# Response of the arc-dpa defect count in a palladium contact layer

**Student:** An implant through a palladium contact layer sets metal atoms recoiling. If a recoil gets more energy, it has to leave more defects. What is there to prove?

**Lecturer:** That the formula agrees with you. Let $T$ be the damage energy, the part of the recoil energy that goes into atomic motion, and $E_d$ the threshold displacement energy. Let $N$ be the mean number of Frenkel pairs, each a vacancy and an interstitial, that survive one cascade. We assume that the cascade starts in undamaged metal and stays inside the layer. The arc-dpa model (athermal recombination corrected displacements per atom) sets $N=0$ for $T<E_d$ and $N=1$ for $E_d\le T<5E_d/2$. Above that,

$$u=\frac45\,\frac{T}{2E_d}\ge 1,\qquad \xi=(1-c)u^b+c,\qquad N=u\xi=(1-c)u^{1+b}+cu, \tag{1}$$

with $b<0$ and $0<c<1$. The branches join at $N=1$, so any decrease has to occur in the range $u\ge1$.

For our model of the layer, assume $E_d$ = 40 eV, $b$ = −0.8 and $c$ = 0.2. At $T$ = 1000 eV this gives $u$ = 10 and $N$ = 3.27. These and all later results belong to the model. The question is how $N$ responds when we change $T$, $E_d$, $c$ or $b$, one at a time.

## The sign of the slope

**Student:** The factor $u$ rises and the efficiency $\xi$ falls. I can't read a sign from that.

**Lecturer:** Then compare their logarithmic slopes. Call $w$ the share of $N$ carried by the first term, and $s$ the slope of $\ln N$ against $\ln u$. Differentiating (1) gives

$$w=\frac{(1-c)u^b}{(1-c)u^b+c},\qquad s=\frac{d\ln N}{d\ln u}=1+bw. \tag{2}$$

The share lies between 0 and 1. It starts at $1-c$ for $u=1$ and tends to zero at large $u$. Differentiating once more,

$$\frac{dw}{d\ln u}=bw(1-w)<0,\qquad \frac{ds}{d\ln u}=b^2w(1-w)>0. \tag{3}$$

So $s$ climbs steadily from $s(1)=1+b(1-c)$ towards 1. If $s(1)\ge0$, the slope is positive for every $u>1$. If $s(1)<0$, continuity makes $N$ fall just above $u=1$. Hence $N$ never decreases with damage energy if and only if

$$b\ge-\frac{1}{1-c}. \tag{4}$$

Our bound is −1.25, and our $b$ satisfies it, with $s(1)$ = 0.360.

**Student:** That gives me signs. I want sizes too.

**Lecturer:** Multiply $u$ by a factor $r\ne1$, keeping $ru\ge1$. The change in $\ln N$ is the integral of $s$ over $\ln u$. Since $s$ increases, its end values bracket the integrand, and for $r$ on either side of 1,

$$r^{s(u)}<\frac{N(ru)}{N(u)}<r^{s(ru)}. \tag{5}$$

## Doubling the damage energy

**Student:** I go to 2000 eV. Twice the energy, twice the defects.

**Lecturer:** More defects, since $s>0$, but fewer than twice as many, since $s<1$. The slope is 0.690 at the start and 0.786 at the end, so (5) predicts a factor between 1.61 and 1.72. Equation (1) gives $N$ = 5.46, a factor of 1.67.

**Student:** Yet the efficiency went down. Shouldn't the layer store less energy?

**Lecturer:** Take the vacancy part, and assume that each vacancy costs the monovacancy formation energy of palladium, $E_f$ = 1.85 eV (compiled value, Mehl 1996). That part is $NE_f$, and it rises from 6.05 eV to 10.1 eV. Its fraction of the damage energy is

$$\frac{NE_f}{T}=\frac{2E_f}{5E_d}\,\xi ,$$

which falls from 0.605% to 0.505%. The amount follows $N$, and the fraction follows $\xi$.

## Raising the displacement threshold

**Student:** Back at 1000 eV, I raise $E_d$ to an assumed 50 eV. It stands in the denominator, so $N$ should shrink by the factor 0.800.

**Lecturer:** That is the factor $r$ by which $u$ shrinks. At fixed $T$ we have $\partial\ln N/\partial\ln E_d=-s$, which here lies between $-1$ and 0. The count falls, but the rise in efficiency offsets part of the loss. Equation (5) predicts a factor between 0.857 and 0.864. The calculation gives $N$ = 2.81, a factor of 0.861. Condition (4) is untouched, because it does not contain $E_d$.

## Raising the limiting efficiency

**Student:** Next I restore $E_d$ and raise $c$ to an assumed 0.3. One term of (1) gains and the other loses. They might cancel.

**Lecturer:** They cancel at $u=1$. For $u>1$ the gain wins, because $u>u^{1+b}$. Since $N$ is linear in $c$,

$$\Delta N=\Delta c\,\bigl(u-u^{1+b}\bigr). \tag{6}$$

Expect an increase smaller than $u\,\Delta c$ = 1. Equation (6) gives 0.842, so $N$ becomes 4.11. The bound (4) moves down to −1.43, which admits a wider range of $b$.

## Making the exponent more negative

**Student:** Now I restore $c$ and take an assumed $b$ = −1.2. The power $u^{1+b}$ then decreases with energy. Surely that breaks monotonicity, and your bound should have been $-1$.

**Lecturer:** The first term decreases, but the second still grows. At $u=1$ their derivatives with respect to $u$ are $(1-c)(1+b)$ = −0.160 and $c$ = 0.2. The sum is 0.0400, still positive, and by (3) the logarithmic slope rises from there.

At fixed energy, a change $\Delta b$ multiplies the first term by $u^{\Delta b}$ and leaves the second alone. With $w$ taken before the change,

$$\frac{\Delta N}{N}=w\,\bigl(u^{\Delta b}-1\bigr). \tag{7}$$

Lowering $b$ therefore lowers the count for $u>1$, by a fraction smaller than $w$. At 1000 eV that ceiling is 38.8%. The calculated loss is 23.4%, leaving $N$ = 2.50.

**Student:** Then I push on to an assumed $b$ = −2, past your bound. At 1000 eV the loss is 36.4%, still under the ceiling, and I find $s$ = 0.923. That is positive. Nothing broke.

**Lecturer:** You looked too high in energy. Now $s(1)$ = −0.600, so the count falls at first. Since $s$ climbs towards 1, it crosses zero once, where $w=-1/b$. Solving (2) for that point and inserting it in (1) gives the minimum:

$$u_*=\left[-\frac{(1-c)(1+b)}{c}\right]^{-1/b},\qquad N_*=\frac{bc}{1+b}\,u_*. \tag{8}$$

Here $u_*$ = 2, or $T$ = 200 eV, and $N_*$ = 0.800. A recoil with that damage energy leaves fewer pairs on average than one with 100 eV, which leaves one.

Only the curve for $b$ = −2 dips below one pair before it recovers, while those for $b$ = −0.8 and $b$ = −1.2 rise throughout, the latter from an almost flat start because it lies just above the bound of −1.25. Each curve is $N$ against $T$ from (1), starting at $u=1$, with $E_d$ = 40 eV and $c$ = 0.2 held fixed. Both axes are logarithmic, so the slope is $s$.

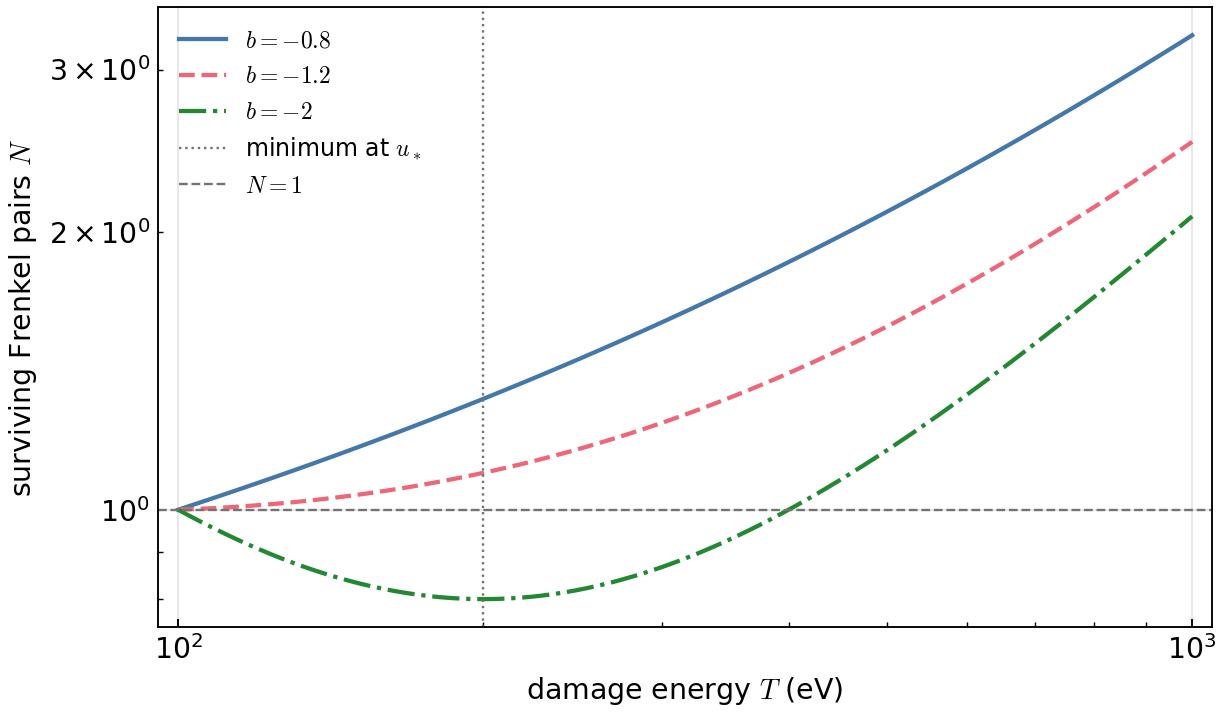

**Student:** At least a higher threshold must still mean less damage.

**Lecturer:** Its response is $-s$, so it reverses wherever $s<0$. Keep this $b$, take $T$ = 150 eV, and again raise $E_d$ from 40 eV to 50 eV. Then $u$ goes from 1.50 to 1.20, and $s$ from −0.280 to −0.471. Equation (5) predicts an increase by a factor between 1.06 and 1.11. The count goes from 0.833 to 0.907, a factor of 1.09.

**Student:** Can I keep this exponent and remove the dip by changing $c$?

**Lecturer:** Yes. For $b<-1$, condition (4) rearranges to $c\ge1+1/b$, so you need $c$ of at least 0.500.

## The changes side by side

**Lecturer:** Each row changes one quantity from the starting case, in which $T$ = 1000 eV.

| Change | $N$ | Change in $N$ (%) | $s(1)$ | Never decreasing with $T$? |
|---|---|---|---|---|
| none | 3.27 | 0 | 0.360 | yes |
| $T$ to 2000 eV | 5.46 | +67.0 | 0.360 | yes |
| $E_d$ to 50 eV | 2.81 | −13.9 | 0.360 | yes |
| $c$ to 0.3 | 4.11 | +25.8 | 0.440 | yes |
| $b$ to −1.2 | 2.50 | −23.4 | 0.0400 | yes |
| $b$ to −2 | 2.08 | −36.4 | −0.600 | no |

Changing $T$ or $E_d$ moves you along one curve $N(u)$. Changing $b$ or $c$ changes the curve, and the new curve has a dip precisely when its initial slope $1+b(1-c)$ is negative.